# Thermal stress in a clamped (100) tetragonal tin grain

A tetragonal grain whose $a$-axis stands along the film normal has one $a$-axis and the $c$-axis in the film plane. Clamped to an isotropic base and taken through a temperature change $\Delta T$, it carries the in-plane normal stresses

$$
\sigma_i=\sum_{j=2,3}\left(C_{ij}-\frac{C_{i1}C_{j1}}{C_{11}}\right)(\alpha_s-\alpha_j)\,\Delta T ,\qquad i=2,3 .
$$

This page derives the formula, finds the condition under which the two stresses differ, and compares the grain with one whose $c$-axis is normal to the film.

## Premises and conventions

**Axes.** Axis 1 is the film normal and lies along one $a$-axis. Axis 2 is the other $a$-axis, and axis 3 is the $c$-axis. The (100) plane is parallel to the film surface.

**Signs and notation.** Tensile stress and extension are positive. Single indices follow Voigt: 1, 2, 3 are the normal components, and 4, 5, 6 stand for the pairs 23, 13, 12. Shear strains are engineering strains, written $\gamma$.

**Elasticity.** The grain is linear elastic, strains are small, and there is no plastic flow or creep. Its symmetry is of Laue class $4/mmm$, so in the crystal axes

$$
C_{22}=C_{11},\qquad C_{23}=C_{13},\qquad C_{55}=C_{44},
$$

and normal and shear components do not couple. The stiffness matrix is positive definite and constant over the temperature interval.

**Expansion.** The grain has linear expansion coefficients $\alpha_1=\alpha_2=\alpha_a$ and $\alpha_3=\alpha_c$. The base expands isotropically with coefficient $\alpha_s$. Each coefficient is constant over the interval. The grain is free of stress at the starting temperature, and $\Delta T>0$ means heating.

**Clamping.** The base stays flat and expands as if the film were absent. At every depth the grain has the same in-plane total strain as the base.

**Free surface.** The top surface carries no traction, no body force acts, and the stress does not vary along the film plane.

## Step 1: strains imposed by the base

Total strain $\varepsilon_j$ is the sum of elastic strain $e_j$ and free thermal strain $\alpha_j\Delta T$. Clamping sets $\varepsilon_2=\varepsilon_3=\alpha_s\Delta T$. The in-plane elastic strains are therefore the misfits

$$
e_2=m_2=(\alpha_s-\alpha_a)\Delta T,\qquad
e_3=m_3=(\alpha_s-\alpha_c)\Delta T .
$$

The isotropic base has no thermal shear. The grain has none in its crystal axes either, so $\gamma_4=0$ and $\sigma_4=C_{44}\gamma_4=0$.

## Step 2: stresses removed by the free surface

Since the stress does not vary along the plane, force balance reduces to $\partial\sigma_{1k}/\partial x_1=0$ for $k=1,2,3$. These three components vanish at the top surface and hence at every depth:

$$
\sigma_1=\sigma_5=\sigma_6=0 .
$$

With $\sigma_5=C_{44}\gamma_5$, $\sigma_6=C_{66}\gamma_6$ and positive shear stiffnesses, $\gamma_5=\gamma_6=0$. All shear components are now zero, which leaves the three normal ones.

## Step 3: eliminating the normal strain

Hooke's law for the normal direction reads

$$
0=\sigma_1=C_{11}e_1+C_{12}m_2+C_{13}m_3 .
$$

Positive definiteness gives $C_{11}>0$, so this can be solved:

$$
e_1=-\frac{C_{12}m_2+C_{13}m_3}{C_{11}} .
$$

For $i=2,3$, inserting this strain into Hooke's law gives

$$
\sigma_i=C_{i1}e_1+\sum_{j=2,3}C_{ij}m_j
=\sum_{j=2,3}\left(C_{ij}-\frac{C_{i1}C_{j1}}{C_{11}}\right)m_j ,
$$

where $C_{1j}=C_{j1}$ was used. This is the stated result. Call the bracket the reduced stiffness $Q_{ij}$. The tetragonal relations turn its elements into

$$
Q_{22}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad
Q_{23}=C_{13}\left(1-\frac{C_{12}}{C_{11}}\right),\qquad
Q_{33}=C_{33}-\frac{C_{13}^2}{C_{11}} ,
$$

and the stresses are

$$
\sigma_2=Q_{22}m_2+Q_{23}m_3,\qquad
\sigma_3=Q_{23}m_2+Q_{33}m_3 .
$$

If $Q_{23}\neq0$, a misfit along $a$ also contributes to the stress along $c$, and the reverse.

## Step 4: the same result from the energy

The elastic energy per volume is

$$
w=\tfrac12C_{11}e_1^2+e_1(C_{12}m_2+C_{13}m_3)
+\tfrac12C_{11}m_2^2+C_{13}m_2m_3+\tfrac12C_{33}m_3^2 .
$$

Completing the square in $e_1$ gives

$$
w=\tfrac12C_{11}\left(e_1+\frac{C_{12}m_2+C_{13}m_3}{C_{11}}\right)^2
+\tfrac12\left(Q_{22}m_2^2+2Q_{23}m_2m_3+Q_{33}m_3^2\right).
$$

The square vanishes at the strain found in Step 3, so the free surface selects the minimum of $w$ at fixed misfits. The derivatives of this minimum with respect to $m_2$ and $m_3$ are $\sigma_2$ and $\sigma_3$.

The minimum is positive whenever the misfits are not both zero, because the full stiffness matrix is positive definite. The matrix $Q$ is therefore positive definite too. In particular,

$$
Q_{22}>0,\qquad Q_{33}>0,\qquad Q_{22}+Q_{33}-2Q_{23}>0 ,
$$

the last inequality following from the choice $m_2=-m_3$.

## When the two stresses differ

Subtracting the stresses and collecting the expansion coefficients gives

$$
\frac{\sigma_2-\sigma_3}{\Delta T}
=(Q_{22}-Q_{33})\alpha_s-(Q_{22}-Q_{23})\alpha_a+(Q_{33}-Q_{23})\alpha_c .
$$

There are two cases for $\Delta T\neq0$.

- **$Q_{22}\neq Q_{33}$.** The right side is linear in $\alpha_s$ and has one zero,

$$
\alpha_s^*=\frac{(Q_{33}-Q_{23})\alpha_c-(Q_{22}-Q_{23})\alpha_a}{Q_{33}-Q_{22}} .
$$

 On an isotropic base with any other expansion coefficient, the $a$ and $c$ directions carry unequal stress.

- **$Q_{22}=Q_{33}$.** The base coefficient drops out, and $\sigma_2-\sigma_3=(Q_{22}-Q_{23})(\alpha_c-\alpha_a)\Delta T$. The last inequality of Step 4 gives $Q_{22}>Q_{23}$, so the stresses differ whenever $\alpha_a\neq\alpha_c$.

Anisotropic expansion is not required for a difference. With $\alpha_a=\alpha_c=\alpha$, the difference is $(Q_{22}-Q_{33})(\alpha_s-\alpha)\Delta T$, which comes from stiffness anisotropy.

An elastically and thermally isotropic grain provides a limiting check. With Young's modulus $E$ and Poisson ratio $\nu$, the elements become $Q_{22}=Q_{33}=E/(1-\nu^2)$ and $Q_{23}=\nu E/(1-\nu^2)$. Equal misfits $m$ then give the equal stresses $Em/(1-\nu)$.

## Stress along other in-plane directions

Let a direction in the film plane make the angle $\varphi$ with axis 2, turning towards axis 3. Since $\sigma_4=0$, rotation of the stress tensor gives the normal and shear components

$$
\sigma(\varphi)=\sigma_2\cos^2\varphi+\sigma_3\sin^2\varphi,\qquad
\tau(\varphi)=\tfrac12(\sigma_3-\sigma_2)\sin2\varphi .
$$

The largest magnitude of this in-plane shear is $|\sigma_2-\sigma_3|/2$, reached at 45° to the $a$ and $c$ axes.

## Comparison with a (001) grain

Now let the $c$-axis be the film normal, under the same premises. Both in-plane axes are $a$-axes, and both elastic strains equal $m_2$. The free surface requires

$$
0=2C_{13}m_2+C_{33}e_c,\qquad e_c=-\frac{2C_{13}}{C_{33}}m_2 .
$$

Both in-plane stresses are then

$$
\sigma_{(001)}=(C_{11}+C_{12})m_2+C_{13}e_c
=\left(C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}\right)(\alpha_s-\alpha_a)\Delta T .
$$

This orientation has no in-plane stress difference, and $\alpha_c$ does not enter its stress.

## Numerical illustration: a model tin grain on a model Alloy 42 base

The grain is (100) oriented and is heated by 100 K. Every material parameter in the table is assumed, so the results belong to this model and are not measured properties of tin or Alloy 42.

| Assumed parameter | Value |
|---|---|
| $C_{11}$ | 75 GPa |
| $C_{12}$ | 60 GPa |
| $C_{13}$ | 35 GPa |
| $C_{33}$ | 90 GPa |
| $\alpha_a$ | 15 × 10⁻⁶ K⁻¹ |
| $\alpha_c$ | 30 × 10⁻⁶ K⁻¹ |
| $\alpha_s$ | 5 × 10⁻⁶ K⁻¹ |

The shear stiffnesses are assumed positive; their values do not enter. The normal block of the stiffness matrix is positive definite, since the assumed values satisfy $C_{11}>|C_{12}|$ and $C_{33}(C_{11}+C_{12})>2C_{13}^2$.

**Misfits.** The elastic strains imposed by the base are $m_2=$ −0.100 % along $a$ and $m_3=$ −0.250 % along $c$. Both are negative because the model base expands less than the grain in either direction.

**Reduced stiffnesses.** The formulas of Step 3 give $Q_{22}=$ 27 GPa, $Q_{23}=$ 7 GPa and $Q_{33}=$ 73.7 GPa.

**Stresses.** The two in-plane normal stresses are

- along $a$: $\sigma_2=$ −44.5 MPa;
- along $c$: $\sigma_3=$ −191 MPa.

Both are compressive, and the one along $c$ is larger in magnitude by a factor of 4.30. The largest in-plane shear stress is 73.3 MPa.

**Normal strain.** The elastic strain along the film normal is $e_1=$ 0.197 %. Adding the free thermal strain gives a total normal strain of 0.347 %, compared with 0.150 % for an unclamped grain. In-plane compression thus increases the expansion along the normal.

**Equal-stress base.** For this model grain, $\alpha_s^*=$ 3.64 × 10⁻⁵ K⁻¹. The assumed base coefficient is smaller, consistent with the unequal stresses found above.

The stress along $c$ rises more steeply with $\alpha_s$ than the stress along $a$, and the two lines cross only at $\alpha_s^*$, where both stresses are tensile. The plot shows $\sigma_2$ and $\sigma_3$ of the (100) grain for heating by 100 K, with the stiffnesses and the grain's own expansion coefficients held at their values in the table.

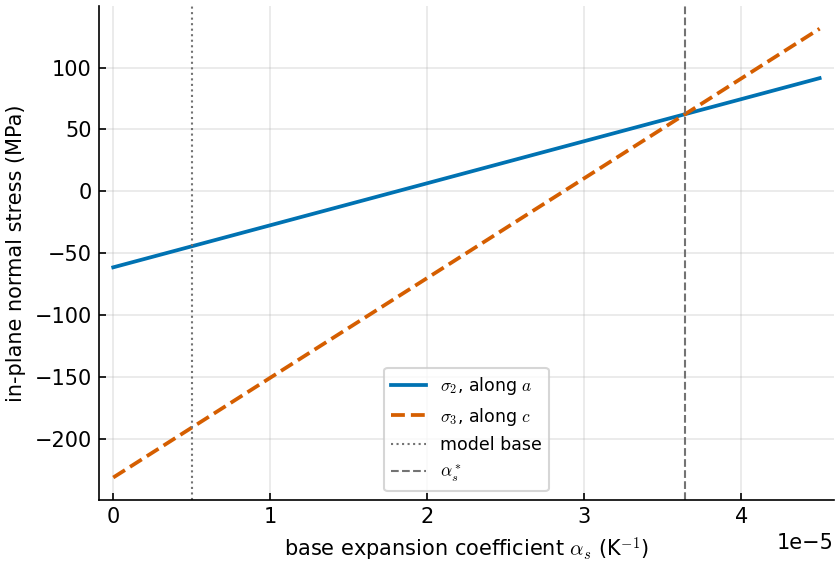

**Other orientation.** A (001) grain with the same parameters carries −108 MPa in every in-plane direction. Its compression lies between the $a$ and $c$ values of the (100) grain.